\section*{Tunnel magnetoresistance with zero net polarisation: the response to seven changes}

\textbf{Problem.} A model memory cell consists of two identical magnetic electrodes and a tunnel barrier. Each electrode has two valleys of equal weight, with spin polarisations of $+60\,\%$ and $-60\,\%$. Find the magnetoresistance ratio. Then predict the sign and size of its response to changes in the polarisations, the barrier, the conservation laws and the orientation of one electrode.

\subsection*{The reference junction}

\textbf{Student.} The two valleys cancel, so each electrode carries as much weight with spin up as with spin down. How can the conductance change when I reverse one electrode?

\textbf{Lecturer.} The cancellation concerns a sum of weights, whereas the conductance is a sum of products of weights. We take both electrodes to be collinear, with spin up and down defined along the junction normal. A channel is labelled by its spin $\sigma$ and its transverse momentum $k$. At the Fermi energy it has a dimensionless weight $n_\sigma(k)\ge 0$ in the left electrode and $n'_\sigma(k)$ in the right one. Tunnelling is elastic, conserves $\sigma$ and $k$, and has the transmission probability
\begin{equation}\label{eq:T}
T_\sigma(k)=t\,n_\sigma(k)\,n'_\sigma(k).
\end{equation}
The coupling $t$ is independent of spin, momentum and magnetic state, and is small enough to keep the total transmission of each channel below one. At zero temperature and in linear response, the Landauer formula gives the conductance as $e^2/h$ times the sum of all transmission probabilities, with $e$ the elementary charge and $h$ Planck's constant. We write $G_0=te^2/h$.

\textbf{Student.} Reversing the magnetic order is time reversal, which inverts the momentum as well as the spin. Which weights face each other afterwards?

\textbf{Lecturer.} We assume $n_\sigma(-k)=n_\sigma(k)$, so reversal exchanges the two spin weights at each $k$. In the parallel state, P, the right electrode has $n'_\sigma=n_\sigma$. In the antiparallel state, AP, it has $n'_\uparrow=n_\downarrow$ and $n'_\downarrow=n_\uparrow$. Hence
\begin{equation}\label{eq:G}
G_{\rm P}=G_0\sum_k\left(n_\uparrow^2+n_\downarrow^2\right),\qquad G_{\rm AP}=2G_0\sum_k n_\uparrow n_\downarrow .
\end{equation}
Their difference is a sum of squares, so for $G_{\rm AP}>0$ the magnetoresistance ratio is
\begin{equation}\label{eq:R}
R\equiv\frac{G_{\rm P}-G_{\rm AP}}{G_{\rm AP}}=\frac{\sum_k(n_\uparrow-n_\downarrow)^2}{2\sum_k n_\uparrow n_\downarrow}.
\end{equation}
The net polarisation, $P_{\rm net}=\sum_k(n_\uparrow-n_\downarrow)/\sum_k(n_\uparrow+n_\downarrow)$, vanishes when the differences cancel between momenta. The ratio $R$ is positive as soon as one difference is nonzero.

\textbf{Student.} Then which average of the polarisations sets its size?

\textbf{Lecturer.} Write $n_{\uparrow,\downarrow}=w_k(1\pm p_k)$, with mean weight $w_k$ and polarisation $p_k$. Equation~\eqref{eq:G} becomes
\begin{equation}\label{eq:x}
G_{\rm P,AP}=2G_0(1\pm x)\sum_k w_k^2,\qquad x=\frac{\sum_k w_k^2p_k^2}{\sum_k w_k^2},
\end{equation}
with the upper sign for P. The contrast $x=(G_{\rm P}-G_{\rm AP})/(G_{\rm P}+G_{\rm AP})$ is thus a mean square polarisation. For any two positive conductances this definition of $x$ gives
\begin{equation}\label{eq:Rx}
R=\frac{2x}{1-x},\qquad \frac{dR}{dx}=\frac{2}{(1-x)^2}.
\end{equation}
The slope is positive and grows with $x$, so $R$ is increasing and convex. To predict the sign of a response, it suffices to find which way $x$ moves.

We place the valleys at $(\pi/a,0)$ and $(0,\pi/a)$ in the transverse Brillouin zone of a square lattice of spacing $a$, where each is equivalent to its own negative. Each is represented by one momentum, with $w_1=w_2=1$, $p_1=p$, $p_2=-p$ and $p=0.6$. Call this electrode compensated.

\textbf{Student.} Valley 1 then has the weights 1.6 for spin up and 0.4 for spin down, and valley 2 has them interchanged. In P, large faces large and small faces small. In AP, large faces small in both valleys, so both lose conductance on reversal. I find $G_{\rm P}=5.44\,G_0$, $G_{\rm AP}=2.56\,G_0$ and
\begin{equation}\label{eq:R0}
R_0=\frac{2p^2}{1-p^2}=112.5\,\%
\end{equation}
with $P_{\rm net}=0$. Each change will start from this junction.

\subsection*{Change 1: stronger polarisation in both valleys}

\textbf{Lecturer.} Raise $p$ by an assumed step $\Delta p=0.06$, which is 10\,\% of its value, and keep the two polarisations opposite.

\textbf{Student.} The net polarisation stays zero, but $x=p^2$ rises, so $R$ rises. Since $x$ is quadratic in $p$, can I just double the relative step?

\textbf{Lecturer.} Doubling accounts for the numerator of Eq.~\eqref{eq:R0} to first order. The denominator falls at the same time, because the small weights that limit $G_{\rm AP}$ become smaller. The relative gain must therefore exceed twice the relative step. Differentiation gives
\begin{equation}
\frac{d\ln R_0}{d\ln p}=2+\frac{2p^2}{1-p^2}=\frac{2}{1-p^2}=3.125.
\end{equation}
The tangent predicts $R=147.7\,\%$. Inserting $p+\Delta p$ in Eq.~\eqref{eq:R0} gives $R=154.4\,\%$, a gain of 41.9 percentage points.

\textbf{Student.} The tangent falls short. Is that an accident of the step you chose?

\textbf{Lecturer.} The second derivative, $d^2R_0/dp^2=4(1+3p^2)/(1-p^2)^3$, is positive for $0\le p<1$. The tangent is therefore a lower bound for any step within that range.

\subsection*{Change 2: a common shift of the polarisations}

\textbf{Lecturer.} Now set $p_1=p+\delta$ and $p_2=-p+\delta$, with $|\delta|\le 1-p$, so that $P_{\rm net}=\delta$.

\textbf{Student.} With $\delta=0.06$ each valley moves as far as it did before, and now the electrode gains a net polarisation too. Should the response not be at least as large?

\textbf{Lecturer.} One valley gains in magnitude while the other loses. Replacing $\delta$ by $-\delta$ amounts to exchanging the valley labels and the spin labels in both electrodes, which leaves Eq.~\eqref{eq:R} unchanged. The response is therefore even in $\delta$ and has no linear term. It is positive because the square of the growing polarisation gains more than the square of the other loses. Indeed,
\begin{equation}\label{eq:shift}
x=p^2+\delta^2,\qquad R-R_0=\frac{2\delta^2}{(1-p^2)(1-p^2-\delta^2)}.
\end{equation}
The leading term, $2\delta^2/(1-p^2)^2$, predicts a gain of 1.76 percentage points. The full expression gives 1.77 points, so $R=114.3\,\%$. This gain is less than a twentieth of that in Change 1. Along this family of electrodes, the compensated one is the minimum of $R$.

\subsection*{Change 3: the same sign in both valleys}

\textbf{Student.} Then let me remove the cancellation altogether. I set $p_1=p_2=p$ in both electrodes, so $P_{\rm net}$ goes from zero to 60\,\%. If a shift of 6\,\% raised $R$, why would this not raise it further?

\textbf{Lecturer.} Call your electrode aligned. You obtained it by exchanging $n_\uparrow$ and $n_\downarrow$ in valley 2, and both sums in Eq.~\eqref{eq:G} are symmetric under that exchange at each momentum separately. Neither conductance changes, and $R$ stays at $112.5\,\%$. For equal mean weights we can split the contrast as
\begin{equation}
x=\frac{p_1^2+p_2^2}{2}=P_{\rm net}^2+\left(\frac{p_1-p_2}{2}\right)^2 .
\end{equation}
Change 2 added to the first term and kept the second fixed. Your change moves the whole of $p^2$ from the second term into the first. For the aligned electrode the second term is zero, and Eq.~\eqref{eq:Rx} reduces to the Julli\`ere formula, $R=2P_{\rm net}^2/(1-P_{\rm net}^2)$. For the compensated electrode the whole effect comes from the term that this formula omits.

\subsection*{Change 4: a barrier that favours one valley}

\textbf{Lecturer.} Return to compensated electrodes and multiply the coupling in valley 1 by a factor $r>0$, with an assumed value $r=3$.

\textbf{Student.} That violates the premise of a single $t$. Valley 1 now dominates, so the current in the P state becomes spin polarised. Must that not show in $R$?

\textbf{Lecturer.} The two valleys conduct in parallel, and each has the same ratio of P to AP conductance, $(1+p^2)/(1-p^2)$. Adding them in any positive proportion preserves that ratio, so I predict no response. Summing Eq.~\eqref{eq:T} with the two couplings gives
\begin{equation}
G_{\rm P,AP}=2G_0(1+r)(1\pm p^2).
\end{equation}
Both conductances grow by the factor $(1+r)/2=2.0$, and $R=R_0$. The spin polarisation that you expect is there too. In the P state the two spins have the conductances $G_\uparrow=G_0[r(1+p)^2+(1-p)^2]$ and $G_\downarrow=G_0[r(1-p)^2+(1+p)^2]$, so
\begin{equation}
\frac{G_\uparrow-G_\downarrow}{G_\uparrow+G_\downarrow}=\frac{r-1}{r+1}\,\frac{2p}{1+p^2}=44.1\,\%.
\end{equation}
The polarisation of the current has risen from zero to this value at a fixed magnetoresistance ratio.

\textbf{Student.} Your symmetry argument in Change 2 exchanged the valley labels, and this barrier distinguishes them. Does the shift $\delta$ still act in second order?

\textbf{Lecturer.} It now acts in first order, with the sign set by the favoured valley: $R$ initially rises if that valley becomes more strongly polarised. The mean square is taken with weights in the proportion $r:1$, which gives
\begin{equation}
x=\frac{r(p+\delta)^2+(p-\delta)^2}{r+1}=p^2+\delta^2+2p\delta\,\frac{r-1}{r+1}.
\end{equation}
For $\delta=+0.06$ the ratio rises to $133.1\,\%$, and for $\delta=-0.06$ it falls to $97.4\,\%$.

\subsection*{Change 5: transfer between the valleys}

\textbf{Student.} So far the compensated and the aligned junction give the same $R$. Is there a change that separates them?

\textbf{Lecturer.} Relax the conservation of momentum. With equal couplings again, let a share $f$ of $t$ connect each valley to the other valley, and let $1-f$ connect it to itself. Spin is still conserved, $f$ is independent of the magnetic state, and each transmission probability is still a coupling times the weights at its two ends. The Landauer sum now runs over all connected pairs of channels.

In the aligned electrode the two valleys have identical weights, so $f$ has no effect. In the compensated electrode the other valley has its spin weights interchanged. An electron that changes valley therefore meets the weight that it would have met in its own valley had the right electrode been reversed. The share $f$ of each conductance is replaced by that of the opposite state:
\begin{equation}\label{eq:mix}
\begin{aligned}
G_{\rm P}(f)&=(1-f)\,G_{\rm P}(0)+f\,G_{\rm AP}(0),\\
G_{\rm AP}(f)&=(1-f)\,G_{\rm AP}(0)+f\,G_{\rm P}(0).
\end{aligned}
\end{equation}

\textbf{Student.} Then $R$ falls. For an assumed share $f=0.1$, does it lose 10\,\% of its value?

\textbf{Lecturer.} It loses more than twice that. The transfer lowers $G_{\rm P}$ and raises $G_{\rm AP}$ by the same amount, so their difference shrinks by the factor $1-2f$, while the denominator of $R$ grows. Their sum is fixed, and Eq.~\eqref{eq:mix} gives
\begin{equation}\label{eq:Rf}
x=(1-2f)p^2,\qquad R=\frac{2(1-2f)p^2}{1-(1-2f)p^2}.
\end{equation}
The initial slope is $dR/df=-4p^2/(1-p^2)^2=-3.52$, so the tangent predicts $77.3\,\%$. This is again a lower bound, because $R$ is convex in $x$ and $x$ is linear in $f$. The full result is $80.9\,\%$, a relative loss of $28.1\,\%$. Setting $R=R_0/2$ requires $x=p^2/(2-p^2)$, so half of the ratio is lost at
\begin{equation}
f=\frac{1-p^2}{2(2-p^2)}=0.195.
\end{equation}

\textbf{Student.} At $f=1/2$ the effect disappears. Is that the case in which my first objection holds?

\textbf{Lecturer.} It is, because each left valley then couples equally to both right valleys, and the double sum factorises. With $N_\sigma=\sum_k n_\sigma(k)$, the conductances are $G_{\rm P}=G_0(N_\uparrow^2+N_\downarrow^2)/2$ and $G_{\rm AP}=G_0N_\uparrow N_\downarrow$ for arbitrary weights in the two valleys. Their ratio gives the Julli\`ere formula, which is zero at $P_{\rm net}=0$. The compensated junction thus owes its magnetoresistance to the correlation between the incoming and the outgoing valley.

The magnetoresistance ratio $R$ is plotted against the share $f$ for both kinds of electrode, at $p=0.6$ and with equal couplings in the two valleys. The aligned junction stays at $112.5\,\%$, while the compensated one starts from the same value, loses half of it at $f=0.195$ and crosses zero at $f=1/2$. Beyond that point $G_{\rm AP}$ exceeds $G_{\rm P}$, and $R$ reaches $-52.9\,\%$ at $f=1$, where every electron changes valley.

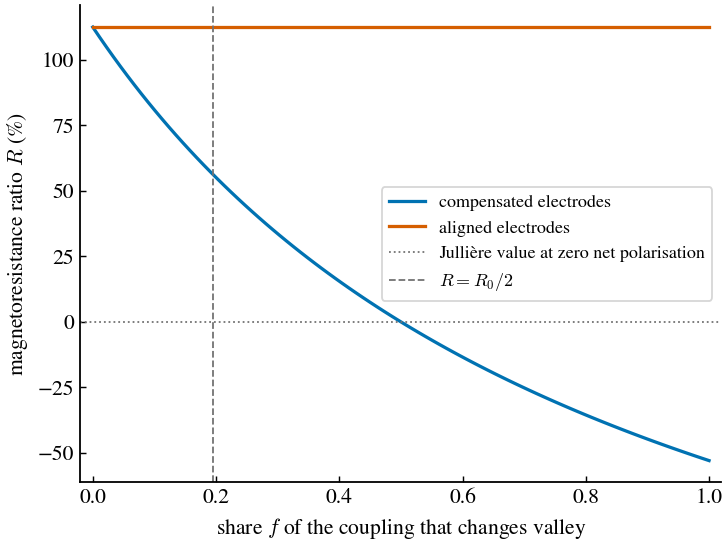

\subsection*{Change 6: spin flips}

\textbf{Lecturer.} Let a share $s$ of the coupling flip the spin within a valley, and a share $g$ flip the spin and change the valley in one event. Keep $f$ for a change of valley without a flip, which leaves $1-f-s-g\ge0$ for transmission that conserves both. All these processes are elastic, with shares independent of the magnetic state.

\textbf{Student.} A spin flip makes the electron meet the opposite spin weight, just as reversal does. So $s$ enters like $f$ in Eq.~\eqref{eq:mix}, and $s=0.1$ by itself gives $80.9\,\%$. The process $g$ breaks both conservation laws at once. Should it not lower $R$ even more?

\textbf{Lecturer.} In the compensated electrode each of the two operations interchanges the large and the small weight, so together they restore the original one. Spin up in valley 1 has the same weight as spin down in valley 2. I therefore predict no response to $g$. The share that acts as a reversal is $f+s$ for compensated electrodes. For aligned electrodes it is $s+g$, since there the spin flip interchanges the weights and the change of valley does nothing. Putting these shares in place of $f$ in Eq.~\eqref{eq:Rf} gives
\begin{equation}
x_{\rm comp}=(1-2f-2s)\,p^2,\qquad x_{\rm aligned}=(1-2s-2g)\,p^2 .
\end{equation}
With $g=0.1$ and $f=s=0$, the compensated junction keeps $112.5\,\%$ while the aligned one falls to $80.9\,\%$. With $f=0.1$ and $s=g=0$, the two values change places.

\subsection*{Change 7: a quarter turn of one electrode}

\textbf{Lecturer.} Restore both conservation laws and turn the right electrode by a quarter turn about the normal, keeping $t$ fixed. The square lattice maps onto itself and the spins along the normal are unaffected, but the two valleys change places. We keep the labels P and AP on the states that carried them before the turn.

\textbf{Student.} Now large faces small in P, and large faces large in AP, so the sign of $R$ reverses. But Eq.~\eqref{eq:R} cannot be negative. How can both statements hold?

\textbf{Lecturer.} That equation assumes $n'_\sigma=n_\sigma$ in the state called P. The turned electrode has the weights of the reversed one, so this premise now describes the state called AP. The two conductances are interchanged, which gives $x=-p^2$ and
\begin{equation}
R=-\frac{2p^2}{1+p^2}=-52.9\,\%.
\end{equation}
This agrees with Eq.~\eqref{eq:Rf} at $f=1$, where every electron changes valley. An aligned electrode has the same weights after the turn as before, so its junction does not respond.

\textbf{Student.} The magnitude is smaller than $R_0$. Have the two memory states moved closer together?

\textbf{Lecturer.} They have the same two conductances as before, and the larger is still 2.125 times the smaller. The magnitude of $R$ differs because the larger conductance now stands in the denominator, so that $1+R=1/(1+R_0)$.

\subsection*{One rule for the seven responses}

\textbf{Student.} In the collected results, $R$ rises, falls, stays fixed and changes sign while $P_{\rm net}$ remains zero. What single quantity predicts them all?

\begin{center}
\begin{tabular}{lccc}
Change & $P_{\rm net}$ (\%) & $x$ & $R$ (\%)\\
\hline
Reference & 0 & 0.3600 & 112.5\\
1: $\Delta p=0.06$ & 0 & 0.4356 & 154.4\\
2: $\delta=0.06$ & 6 & 0.3636 & 114.3\\
3: aligned valleys & 60 & 0.3600 & 112.5\\
4: $r=3$ & 0 & 0.3600 & 112.5\\
5: $f=0.1$ & 0 & 0.2880 & 80.9\\
6: $s=0.1$ & 0 & 0.2880 & 80.9\\
6: $g=0.1$ & 0 & 0.3600 & 112.5\\
7: quarter turn & 0 & $-0.3600$ & $-52.9$
\end{tabular}
\end{center}

\textbf{Lecturer.} Take one spin-conserving link between a left valley with $w,p_{\rm L}$ and a right valley with $w',p_{\rm R}$ in the P state. Its conductance is proportional to its coupling times
\begin{equation}
ww'\left[(1+p_{\rm L})(1+p_{\rm R})+(1-p_{\rm L})(1-p_{\rm R})\right]=2ww'(1+p_{\rm L}p_{\rm R}).
\end{equation}
Reversal changes the sign of $p_{\rm R}$ in this expression, and so does a spin flip. Hence $x$ is the mean of $p_{\rm L}p_{\rm R}$ over all links, weighted by the coupling times $ww'$, with a minus sign for links that flip the spin. A change raises $R$ when it raises this mean, and lowers $R$ when it lowers it. The rule holds for collinear electrodes at zero temperature and in linear response, with weights even in $k$ and elastic transmission of product form, whose couplings are the same for both incoming spins and both magnetic states.